Hot-spot self-energy in the two-dimensional spin-fermion model

At the starting line: what is assumed?

Set ħ = k_B = 1. The symbols ω and Ω denote fermionic and bosonic Matsubara frequencies, and the system is in its normal state at T = 0 until pairing is taken up. With the band energy ε_k measured from the chemical potential, the sign of the self-energy is fixed by

G⁻¹(k, iω) = iω − ε_k + Σ(k, iω). (1)

The results hold under the following premises.

P1. Spin-1/2 fermions on a square lattice of spacing a couple to a real three-component spin field S through g ψ†σψ·S, where σ are the Pauli matrices. The state is paramagnetic, and each component of S has the static propagator χ₀/[ξ⁻² + (q − Q)²], with Q = (π/a, π/a). The correlation length ξ is a parameter that already includes the static response of the fermions. The combination ḡ = g²χ₀ is an energy.

P2. The Fermi surface has eight hot spots, points k with ε_k = ε_(k+Q) = 0. The velocities at k and k + Q have equal magnitude v and enclose an angle θ, with 0 < θ < π. The band is linearized about these points. Momentum integrals are done first, between symmetric limits sent to infinity.

P3. The boson and fermion self-energies are one-loop diagrams with dressed propagators and bare vertices. Internal fermion lines carry the hot-spot value Σ(iω) = i s(ω), where s is real, odd and of the same sign as ω. The solution will confirm these properties.

P4. In the fermion self-energy, the boson propagator is evaluated with the internal fermion placed on the Fermi surface.

At the first loop: how can it be done before Σ is known?

Write ω̃ = ω + s(ω), so that G = 1/(iω̃ − ε) = −(ε + iω̃)/(ε² + ω̃²). The part odd in ε drops out between symmetric limits. The rest is a Lorentzian whose area does not depend on its width:

∫ dε/(iω̃ − ε) = −iπ sgn ω̃ = −iπ sgn ω. (2)

The unknown function s has disappeared. Each internal fermion line in the two self-energies will be integrated in this way, so a single pass solves the self-consistent problem.

At the boson propagator: where does γ|Ω| come from?

Integrating out the fermions to second order in g adds to χ⁻¹ the term

Π(Ω) = 2g² ∫ dω/(2π) ∫ d²k/(2π)² G(k, iω) G(k + Q, iω + iΩ),

where the factor 2 is the trace of a squared Pauli matrix. The static part Π(0) is already contained in ξ and must be subtracted.

Near one hot spot, use ε₁ = ε_k and ε₂ = ε_(k+Q) as coordinates. The Jacobian is the cross product of the two velocities, so d²k = dε₁ dε₂/(v² sin θ). This is the step that needs sin θ ≠ 0. Applying (2) twice and adding the eight hot spots gives

Π(Ω) − Π(0) = −[4g²/(v² sin θ)] ∫ dω/(2π) [sgn ω sgn(ω + Ω) − 1].

The last bracket equals −2 on an interval of length |Ω| and vanishes elsewhere, so the integral is −|Ω|/π. Moving the boson momentum q away from Q merely shifts ε₂ and leaves this result unchanged. Therefore

χ(q, Ω) = χ₀/[ξ⁻² + (q − Q)² + γ|Ω|], γ = 4ḡ/(πv² sin θ). (3)

The damping coefficient γ is thus fixed by the same coupling ḡ that scatters the fermions. At q = Q the dynamic term equals the static one at the frequency

ω_sf = 1/(γξ²) = πv² sin θ/(4ḡξ²). (4)

At "integrate along the Fermi surface": which integral gives what?

For k at a hot spot, the exchange of one spin fluctuation gives, in convention (1),

Σ(iω) = −3g² ∫ dω′/(2π) ∫ d²k′/(2π)² χ(k′ − k, ω − ω′) G(k′, iω′). (5)

The factor 3 is σ·σ. Measure k′ from the partner point k + Q, with a component p along the Fermi line and a component ε/v normal to it. Then d²k′ = dp dε/v, and the denominator of χ is A² + p² + ε²/v², where

A(Ω) = √(ξ⁻² + γ|Ω|), Ω = ω − ω′.

Premise P4 removes the term ε²/v². The two momentum integrals then separate. The normal one is (2), and the tangential one is

∫ dp/(A² + p²) = π/A.

The square root in the final result originates here: a one-dimensional integral over a Lorentzian leaves the inverse of its width. Collecting the factors,

Σ(iω) = −3ḡ (−iπ) π/(8π³v) ∫ dω′ sgn ω′/A(ω − ω′) = (i/2) ∫ dω′ sgn ω′ L(ω − ω′), (6)

with the effective interaction and the dimensionless coupling

L(Ω) = λ/√(1 + |Ω|/ω_sf), λ = 3ḡξ/(4πv). (7)

At fixed ḡ, v and θ, equations (4) and (7) give λ ∝ ξ and ω_sf ∝ ξ⁻².

At the frequency integral: why is there no cutoff in the answer?

L falls as |Ω|^(−1/2), so each half of (6) diverges separately. Impose |ω′| < Λ and take ω > 0. Since L is even, the frequencies ω′ = ω + Ω and ω′ = ω − Ω carry equal weights. For Ω > ω their signs are opposite and they cancel, while for 0 < Ω < ω they add. An unpaired strip of width 2ω remains at the cutoff. It contributes a term of order ωL(Λ), which vanishes as Λ → ∞. Hence

s(ω) = ∫ from 0 to ω of L(Ω) dΩ = 2λω_sf [√(1 + ω/ω_sf) − 1].

Use √(1 + y) − 1 = y/[1 + √(1 + y)], and note that (6) is odd in ω. The hot-spot self-energy is

Σ(iω) = 2iλω/[1 + √(1 + |ω|/ω_sf)]. (8)

Its coefficient s is real, odd and of the sign of ω, as P3 required.

At the two limits: how does ξ drop out?

For real energies E, continue the branch ω > 0 by iω → E + i0. This gives the retarded function Σ_R(E) = 2iλω_sf [√(1 − iE/ω_sf) − 1]. For |E| ≪ ω_sf,

Σ_R(E) = λE + iλE²/(4ω_sf) + …

By (1) this describes a Fermi liquid with quasiparticle weight 1/(1 + λ) and a damping quadratic in E.

As ξ → ∞, λ diverges and the Fermi-liquid window closes. The product λ²ω_sf stays fixed, because the powers of ξ cancel between (4) and (7):

ω̄ = 4λ²ω_sf = 9ḡ²/(4π²v²γ) = 9ḡ sin θ/(16π). (9)

The velocity v cancels too, once γ is inserted from (3). In terms of ω̄, equation (8) reads, for ω > 0,

s(ω) = √[ω̄(ω + ω_sf)] − √(ω̄ω_sf).

For ω ≫ ω_sf this approaches √(ω̄ω) − 2λω_sf. The offset 2λω_sf is proportional to 1/ξ, so at criticality

Σ(iω) = i sgn ω √(ω̄|ω|). (10)

On the real axis, Σ_R(E) = (1 + i)√(ω̄E/2) for E > 0, with equal real and imaginary parts. The self-energy (10) exceeds the bare term iω in magnitude for 0 < |ω| < ω̄, which gives ω̄ its meaning as the upper scale of the non-Fermi-liquid regime.

At the words "hot spot": how wide is it?

Move the external point k a distance κ along its Fermi line. Then k + Q lies at a distance |κ| sin θ from the partner Fermi line. After a shift of the origin of p, the calculation is the same with ξ⁻² replaced by ξ⁻² + κ² sin²θ. Even at ξ = ∞, the low-frequency slope of s is therefore finite for κ ≠ 0 and equals 3ḡ/(4πv|κ| sin θ). The form (10) holds in the region κ² sin²θ ≪ γ|ω|.

At premise P4: what was dropped?

Keep ε²/v² in (5) and integrate over p first, which gives π/√(A² + ε²/v²). With ε = |ω̃(ω′)|y, the integrand of (6) acquires the factor

f(b) = (2/π) ∫ from 0 to ∞ of dy/[(1 + y²)√(1 + b²y²)], b = |ω̃(ω′)|/(vA(ω − ω′)).

For b < 1 this equals (2/π) arccos b/√(1 − b²), which starts as 1 − 2b/π. Premise P4 sets f = 1 and so corresponds to b ≪ 1. To estimate b, put both frequency arguments equal to the external frequency ω > 0, and call the result b₀. At criticality, (3), (9) and (10) give

b₀ = [ω + √(ω̄ω)]/[v√(γω)] = (3/8) sin θ [1 + √(ω/ω̄)]. (11)

Lowering the frequency does not send b₀ to zero. The parameter that remains is the geometric factor (3/8) sin θ.

At the pairing claim: why d-wave, and why the same scale?

Spin exchange produces the interaction −g²χ σ₁·σ₂ between two fermions. In a singlet σ₁·σ₂ = −3, so the interaction is repulsive. The linearized equation for the pairing vertex Φ is

Φ(k, ω_m) = −3g²T ∑_n ∫ d²k′/(2π)² χ(k′ − k, ω_m − ω_n) Φ(k′, ω_n)/(ω̃_n² + ε_k′²),

with ω_m = πT(2m + 1). Since χ connects k with k + Q, the minus sign is compensated if Φ(k + Q) = −Φ(k). The d-wave form cos(k_x a) − cos(k_y a) has this property. Add one premise.

P5. Φ has this d-wave sign pattern, is even in frequency, and is independent of momentum within the neighborhood of each hot spot. P4 applies to the pairing loop as well, and ξ is held fixed as T varies.

Equation (3) survives at T > 0, because the interval of length |Ω| contains |Ω|/(2πT) fermionic frequencies, each of weight T. The ε integral in the pairing loop gives π/|ω̃_n|, and the p integral again gives π/A. Together with the finite-temperature form of (6),

Φ_m = πT ∑_n L(ω_m − ω_n) Φ_n/|ω̃_n|,

ω̃_m = ω_m + πTλ + 2πT ∑_(j=1…m) L(2πTj), m ≥ 0.

The second line uses the same cancellation of opposite signs that led to (8). Both lines contain the static term L(0) = λ, which diverges at criticality. Put u_m = Φ_m/|ω̃_m|. The term πTλu_m then appears on both sides of the first line and cancels, so the limit ξ → ∞ can be taken.

In that limit L(Ω) = (1/2)√(ω̄/|Ω|), so L(2πTj) = K/√j with K = √[ω̄/(8πT)]. Divide by πT and fold the negative frequencies onto the positive ones with u_(−n−1) = u_n:

(2m + 1) u_m = K ∑_(n≥0) C_mn u_n, (12)

C_mn = (m + n + 1)^(−1/2) + |m − n|^(−1/2) for n ≠ m,

C_mm = (2m + 1)^(−1/2) − 2 ∑_(j=1…m) j^(−1/2).

The matrix C consists of pure numbers, and the temperature enters through ω̄/T alone. K grows on cooling, so a solution first appears at K = 1/η, where η is the largest eigenvalue of the symmetric matrix C_mn/√[(2m + 1)(2n + 1)]. Thus

T_c = η²ω̄/(8π). (13)

The number η is finite: dropping the negative diagonal terms cannot lower it, and the remaining matrix has square-summable entries. By the variational principle, truncation to N rows and columns gives lower bounds that rise with N. The case N = 1 gives η ≥ 1, which proves T_c ≥ ω̄/(8π).

For N = 20, 40 and 80 the eigenvalues are 2.143, 2.195 and 2.224. Linear extrapolation in 1/N gives 2.25 from the first pair and 2.25 from the second. With the latter value, T_c ≈ 0.20 ω̄. This coefficient rests on P5 in addition to P1 to P4.

At the end: one numerical illustration

As a model for Pr₂₋ₓCeₓCuO₄ at x = 0.17, assume a single band holding 1 + x electrons per site,

ε_k = −2t[cos(k_x a) + cos(k_y a)] + 4rt cos(k_x a) cos(k_y a) − μ.

The assumed parameters are t = 0.3 eV, r = 0.3, a = 0.4 nm, ḡ = 0.3 eV and ξ = 8 nm. All the numbers below belong to this model.

Requiring the region ε_k < 0 to fill the fraction (1 + x)/2 of the Brillouin zone gives μ = −40.3 meV. The hot-spot conditions give cos(k_x a) = −cos(k_y a) = ±c, with c = √[−μ/(4rt)] = 0.334. Differentiating the band at k and k + Q, and writing d = 2rc, gives

v = 2ta√[2(1 − c²)(1 + d²)], sin θ = 2d/(1 + d²).

So v = 0.326 eV nm and sin θ = 0.386. Equations (3), (4), (7) and (9) then give γ = 9.30 eV⁻¹ nm⁻², ω_sf = 1.68 meV, λ = 1.76 and ω̄ = 20.7 meV. The self-energy (8) compares with its limiting forms as follows.

At ω = 0.2 meV: s = 0.341 meV, λω = 0.351 meV, √(ω̄ω) = 2.04 meV.

At ω = 2 meV: s = 2.83 meV, λω = 3.51 meV, √(ω̄ω) = 6.44 meV.

At ω = 20 meV: s = 15.3 meV, λω = 35.1 meV, √(ω̄ω) = 20.4 meV.

A broad bend, from slope 1 toward slope 1/2 on logarithmic axes, carries s(ω) from the Fermi-liquid line λω toward the critical form √(ω̄ω), here plotted for ξ = 8 nm and ḡ = 0.3 eV. The full result (8) lies below both limiting forms and follows λω closely for ω ≪ ω_sf. It approaches the critical form slowly, because the offset between them tends to 2λω_sf = 5.90 meV, which is not yet negligible at ω = ω̄.

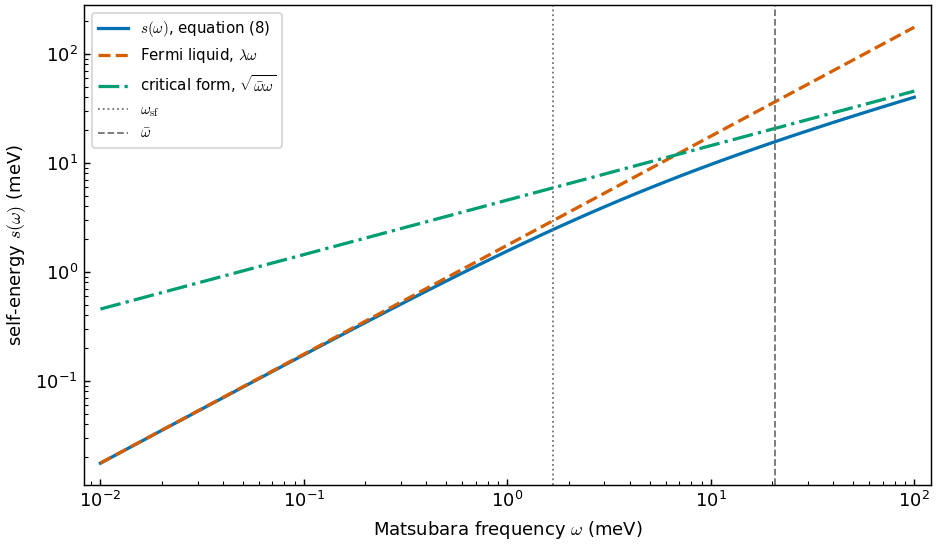

At the highest of these frequencies, the width of the p integral is A = 0.449 nm⁻¹, smaller than the distance 2√2 arcsin(c)/a = 2.41 nm⁻¹ between neighboring hot spots. There the one-point estimate is b₀ = 0.24, with f(b₀) = 0.87. The factor f that P4 replaces by 1 varies with ω′ inside the integral (6). At ω′ = ω, where L peaks, b = (ω + s)ξ/v = 0.87 and f(b) = 0.67.

Sending ξ to infinity with the other parameters fixed makes λ diverge and ω_sf vanish, while ω̄ remains 20.7 meV. Equation (13) then gives the critical model a d-wave transition at T_c ≈ 4.2 meV, or 49 K.